Dear colleague,

The $g$ factor of a magnetic ion with a non-degenerate orbital ground state departs from 2 because spin-orbit coupling mixes excited orbitals into that state. Here is the full derivation for one $d$ hole and for the cubic $A_2$ ions, followed by numbers for Ni$^{2+}$ in MgO.

\textbf{1. Premises}

Angular momenta are in units of $\hbar$, $\mu_B$ is positive, and the free-electron spin factor is set to 2. The Hamiltonian of the $n$ electrons in the $d$ shell is
\begin{equation}
H=H_0+H_{so}+H_Z,\qquad H_{so}=\zeta\sum_k \mathbf l_k\cdot\mathbf s_k,\qquad H_Z=\mu_B\mathbf B\cdot(\mathbf L+2\mathbf S),
\label{ham}
\end{equation}
with $\zeta>0$. $H_0$ contains the crystal field and the Coulomb repulsion and does not act on spin. The repulsion is that of a free ion, so it is invariant under rotations of the orbitals. The $d$ orbitals are pure, without admixture from the neighbours.

I assume that the ground term of $H_0$ has the largest total spin $S$ that $d^n$ allows, and that its orbital part, called $|0\rangle$, is non-degenerate. Its $2S+1$ spin states share the energy $E_0$. Both $H_{so}$ and $H_Z$ are small compared with the excitation energies of $H_0$. I keep the terms of the $g$ tensor up to first order in $\zeta$.

\textbf{2. From $\zeta$ to $\lambda$}

Consider the operators $T_{ij}=\sum_k l_{k,i}s_{k,j}$. For fixed $i$ they form a vector under rotations of the spins. By the Wigner--Eckart theorem, their matrix elements between states of the same total spin $S$ have the form $T_{ij}=A_iS_j$, where $A_i$ acts on the orbital part alone. To find $A_i$ it is enough to take $j=z$ and the states with $M_S=S$.

For $n<5$ all electrons in such a state have spin up. Then $T_{iz}=\frac12L_i$, and $A_iS=\frac12L_i$. For $n>5$ the five spin-up orbitals are full, and the other $n-5$ electrons have spin down. A full set of five orbitals has zero orbital angular momentum, so $L_i$ comes from the spin-down electrons, and $T_{iz}=-\frac12L_i$. Summing over $i=j$ gives, among states of maximum spin,
\begin{equation}
H_{so}=\lambda\,\mathbf L\cdot\mathbf S,\qquad
\lambda=\pm\frac{\zeta}{2S},
\label{lam}
\end{equation}
with the plus sign for $n<5$ and the minus sign for $n>5$.

\textbf{3. The effective spin Hamiltonian}

Let $P$ project on the ground term, let $Q=1-P$, and let $V=H_{so}+H_Z$. The two parts of $H\psi=E\psi$ are
\begin{equation}
(E-E_0-PVP)P\psi=PVQ\psi,\qquad (E-QHQ)Q\psi=QVP\psi .
\end{equation}
Solve the second equation for $Q\psi$ and insert it into the first. To second order in $V$, the denominator $E-QHQ$ becomes $E_0-QH_0Q$, and
\begin{equation}
H_{\mathrm{eff}}=E_0+PVP-\sum_{n\neq0}\frac{PV|n\rangle\langle n|VP}{E_n-E_0},
\label{heff}
\end{equation}
where the sum includes the spin states of each excited level.

First take $PVP$. $H_0$ is real, so $|0\rangle$ can be chosen real. The components of $\mathbf L$ are Hermitian and purely imaginary in a real basis, hence $\langle0|\mathbf L|0\rangle=0$. What remains of $PVP$ is $2\mu_B\mathbf B\cdot\mathbf S$.

Next take the terms with one factor $H_{so}$ and one factor $H_Z$. $H_Z$ conserves the total spin, so the intermediate states in these terms have the spin $S$ of the ground term, and Eq.~(\ref{lam}) applies. The part $2\mathbf S$ of $H_Z$ leaves the orbital $|0\rangle$ unchanged and therefore does not reach any excited level. With
\begin{equation}
\Lambda_{ij}=\sum_{n\neq0}\frac{\langle0|L_i|n\rangle\langle n|L_j|0\rangle}{E_n-E_0},
\label{Lam}
\end{equation}
where $n$ now labels orbital states of spin $S$, the mixed terms are
\begin{equation}
-\lambda\mu_B\sum_{ij}\Lambda_{ij}(S_iB_j+B_iS_j)=-2\lambda\mu_B\sum_{ij}B_i\Lambda_{ij}S_j .
\end{equation}
The last step uses $\Lambda_{ij}=\Lambda_{ji}$. This holds because each matrix element changes sign when bra and ket are exchanged, and the two signs cancel in the product. Together with the first-order term this is $\mu_B\sum_{ij}B_ig_{ij}S_j$, with
\begin{equation}
g_{ij}=2\delta_{ij}-2\lambda\Lambda_{ij}.
\label{g}
\end{equation}

Two kinds of second-order terms are left. The term in $B^2$ contains no spin operator and shifts all levels of the ground term equally. The term in $\zeta^2$ contains no field and does not enter $g_{ij}$.

\textbf{4. Angular momentum acting on $d$ orbitals}

Up to a common radial factor, the five real orbitals are
\begin{equation}
\begin{array}{l}
u=\frac{\sqrt3}{2}(x^2-y^2),\qquad v=\frac12(2z^2-x^2-y^2),\\[4pt]
\xi=\sqrt3\,yz,\qquad \eta=\sqrt3\,xz,\qquad \chi=\sqrt3\,xy .
\end{array}
\end{equation}
On the unit sphere the averages of $x^4$ and $x^2y^2$ are $1/5$ and $1/15$. The square of each of the five functions then averages to $1/5$, so they have equal norms. The operators are $l_z=-i(x\partial_y-y\partial_x)$ and its cyclic permutations. They act on polynomials by differentiation and give zero on the radial factor. For example,
\begin{equation}
l_zu=-i\frac{\sqrt3}{2}(-2xy-2xy)=2i\chi .
\end{equation}
The complete list for $u$ and $v$ is
\begin{equation}
\begin{array}{lll}
l_xu=-i\xi, & l_yu=-i\eta, & l_zu=2i\chi,\\
l_xv=-i\sqrt3\,\xi, & l_yv=i\sqrt3\,\eta, & l_zv=0.
\end{array}
\label{list}
\end{equation}
The pair $u,v$ is the $e$ set, and the triple $\xi,\eta,\chi$ is the $t_2$ set. Equation~(\ref{list}) shows that $\mathbf l$ has no matrix elements within the $e$ set.

\textbf{5. One hole: $d^9$}

Let the site be tetragonal with axis $z$, so that $xz$ and $yz$ are degenerate. The states of $d^9$ are labelled by the orbital that lacks one electron. Here $S=\frac12$ and $\lambda=-\zeta$. The operator $L_i$ takes the hole from orbital $a$ to orbital $b$ by moving an electron from $b$ to $a$. The amplitude is $\langle a|l_i|b\rangle$ up to a sign that is the same for all three components. It follows that the products in Eq.~(\ref{Lam}) are those of the one-electron matrix elements in Eq.~(\ref{list}). The denominator is the energy $\Delta(b)>0$ needed to take the hole from the ground orbital to $b$.

For a hole in $x^2-y^2$, the three components of $\mathbf l$ lead to three different orbitals, so $\Lambda_{ij}$ is diagonal:
\begin{equation}
\Lambda_{zz}=\frac{4}{\Delta(xy)},\qquad \Lambda_{xx}=\Lambda_{yy}=\frac{1}{\Delta(xz,yz)} .
\end{equation}
Equation~(\ref{g}) then gives
\begin{equation}
g_\parallel=2-\frac{8\lambda}{\Delta(xy)},\qquad g_\perp=2-\frac{2\lambda}{\Delta(xz,yz)} .
\label{gu}
\end{equation}

For a hole in $z^2$, $l_z$ gives zero, while $l_x$ and $l_y$ lead to $yz$ and $xz$ with squared amplitude 3. Hence
\begin{equation}
g_\parallel=2,\qquad g_\perp=2-\frac{6\lambda}{\Delta(xz,yz)} .
\label{gv}
\end{equation}

Since $\lambda=-\zeta$ is negative, every shift in Eqs.~(\ref{gu}) and (\ref{gv}) that does not vanish is positive. If all the excitation energies were equal, the $x^2-y^2$ hole would have a parallel shift four times its perpendicular one. For the $z^2$ hole the parallel shift is zero. The larger of the two components therefore tells the two ground orbitals apart in that case.

\textbf{6. Cubic ions with an $A_2$ ground term}

In a cubic field the $e$ and $t_2$ sets are separated by $\Delta=10Dq$, taken positive. I take $t_2$ as the lower set at an octahedral site and $e$ as the lower set at a tetrahedral site. In the state $M_S=S$, the electrons outside a full spin-up shell, if there is one, fill the lower set once:
\begin{equation}
\begin{array}{llll}
\mbox{ion} & \mbox{open electrons} & S & \lambda\\
d^2\ \mbox{tetrahedral} & e^2\ \mbox{(up)} & 1 & \zeta/2\\
d^3\ \mbox{octahedral} & t_2^3\ \mbox{(up)} & 3/2 & \zeta/3\\
d^7\ \mbox{tetrahedral} & e^2\ \mbox{(down)} & 3/2 & -\zeta/3\\
d^8\ \mbox{octahedral} & t_2^3\ \mbox{(down)} & 1 & -\zeta/2
\end{array}
\label{table}
\end{equation}
Each set is filled once with a single spin direction, so the orbital state is one determinant and non-degenerate. It is the $A_2$ state, and by the premise of Section 1 it is the ground state $|0\rangle$.

\emph{Matrix elements.} Apply $L_i=\sum_kl_{k,i}$ to $|0\rangle$. A move into an occupied orbital of the same spin is forbidden by the Pauli principle, and diagonal elements of $l_i$ vanish in real orbitals. What remains is the transfer of one electron between the $e$ and $t_2$ sets. For $e^2$, Eq.~(\ref{list}) gives
\begin{equation}
\begin{array}{l}
L_x|uv\rangle=-i|\xi v\rangle-i\sqrt3\,|u\xi\rangle,\\
L_y|uv\rangle=-i|\eta v\rangle+i\sqrt3\,|u\eta\rangle,\\
L_z|uv\rangle=2i|\chi v\rangle .
\end{array}
\end{equation}
The determinants on the right are normalised and mutually orthogonal. The squared norms are $1+3$, $3+1$ and 4, and the three vectors are orthogonal to each other.

For $t_2^3$ the electron moves the other way. The Hermitian conjugates of the elements in Eq.~(\ref{list}) show that $l_x$ takes $\xi$ to $iu+i\sqrt3\,v$, that $l_y$ takes $\eta$ to $iu-i\sqrt3\,v$, and that $l_z$ takes $\chi$ to $-2iu$, apart from the forbidden moves within $t_2$. Each vector again has squared norm 4. They are orthogonal because each has a different $t_2$ orbital empty. In both cases
\begin{equation}
\langle0|L_iL_j|0\rangle=4\,\delta_{ij}.
\label{four}
\end{equation}

\emph{Energy.} The excited state must be an eigenstate of $H_0$, including the repulsion. Summing Eq.~(\ref{four}) over $i=j$ gives
\begin{equation}
\langle0|\mathbf L^2|0\rangle=12=3(3+1).
\end{equation}
Two or three electrons of one spin direction in the $d$ shell reach at most $M_L=2+1=3$ or $2+1+0=3$, and in each case one determinant has this value. The largest $L$ is therefore 3, and it occurs once, as the term $F$. An average of $\mathbf L^2$ equal to its largest eigenvalue is possible only if $|0\rangle$ belongs entirely to $F$.

Now $L_i$ does not lead out of $F$, so $L_i|0\rangle$ also belongs to $F$. The repulsion is rotationally invariant and has one value on all states of $F$, so it is the same for $|0\rangle$ and $L_i|0\rangle$. The crystal field gives $L_i|0\rangle$ an energy higher by $\Delta$, because one electron has moved from the lower to the upper set. Consequently $L_i|0\rangle$ is an eigenstate of $H_0$ with energy $E_0+10Dq$. The repulsion does not enter the gap.

\emph{Result.} Every intermediate state in Eq.~(\ref{Lam}) has the denominator $10Dq$. With Eq.~(\ref{four}), $\Lambda_{ij}=4\delta_{ij}/10Dq$, and Eq.~(\ref{g}) becomes
\begin{equation}
g=2-\frac{8\lambda}{10Dq},\qquad \lambda=\pm\frac{\zeta}{2S}.
\label{gA}
\end{equation}
The shift is isotropic. By Eq.~(\ref{table}) it is negative for $d^2$ and $d^3$ and positive for $d^7$ and $d^8$. For octahedral $d^8$ it equals $+4\zeta/10Dq$.

Inserting the four values of $\lambda$ from Eq.~(\ref{table}) into Eq.~(\ref{gA}) gives the lines in the plot, which shows $g$ against the ratio $\zeta/10Dq$. The lines for $d^7$ and $d^8$ rise from 2, and those for $d^3$ and $d^2$ are their mirror images below it. At equal $\zeta/10Dq$ the ions with $S=1$ are shifted 3/2 times as far as those with $S=3/2$, because $|\lambda|=\zeta/2S$.

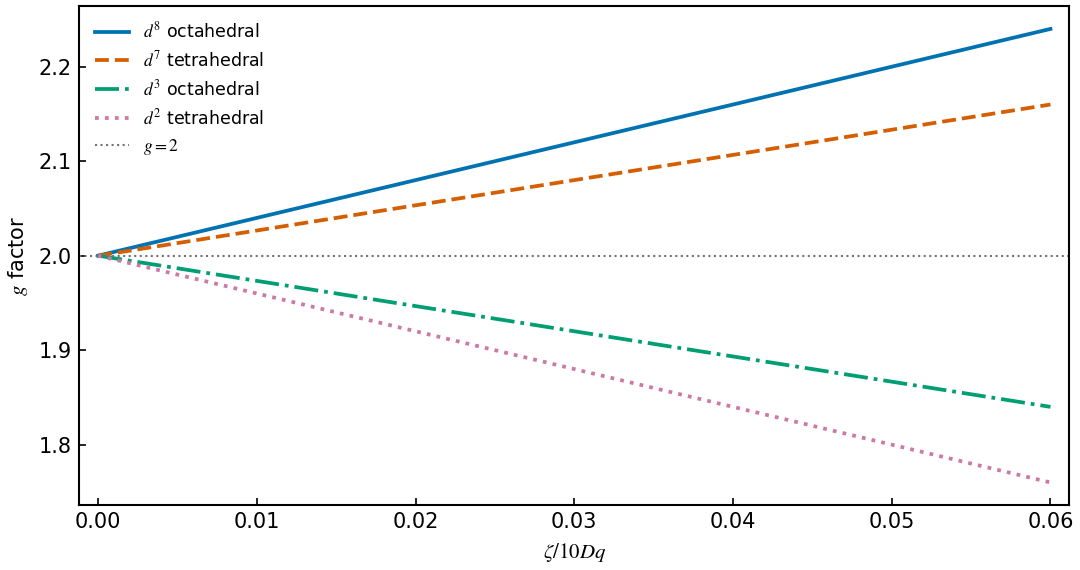

\textbf{7. Ni$^{2+}$ in MgO}

MgO has the rock salt structure (listed by Miglio 2020), in which six anions form a regular octahedron around each cation site. Let Ni$^{2+}$, a $3d^8$ ion, replace one Mg$^{2+}$ without lowering the cubic symmetry of the site. The last line of Eq.~(\ref{table}) applies, with $S=1$.

The resonance condition needs the spin levels in zero field. The terms in $\zeta^2$ contain at most two spin vectors. Time reversal excludes terms linear in $\mathbf S$. The five quadratic combinations of zero trace split into $E$ and $T_2$ under the cubic group, and neither contains an invariant. The remaining combination, $\mathbf S^2$, is a constant. To this order, then, the three levels coincide at $B=0$ and lie at $g\mu_BBM$ in a field, apart from a common shift. Transitions with $\Delta M=\pm1$ absorb a photon of energy
\begin{equation}
\varepsilon=g\mu_BB .
\label{res}
\end{equation}

For the model ion I assume $\zeta=60$ meV and $10Dq=1.1$ eV. Equation~(\ref{lam}) gives
\begin{equation}
\lambda=-\frac{\zeta}{2}=-30.0\ \mathrm{meV},
\end{equation}
and Eq.~(\ref{gA}) gives
\begin{equation}
g=2+\frac{4\zeta}{10Dq}=2.218.
\end{equation}
Let your spectrometer work at a photon energy of 0.04 meV. By Eq.~(\ref{res}) the line of the model ion lies at $B=0.3115$ T, for any direction of the field relative to the crystal axes. A spin with $g=2$ would resonate at 0.3455 T. The orbital admixture thus moves the line down by 0.0340 T.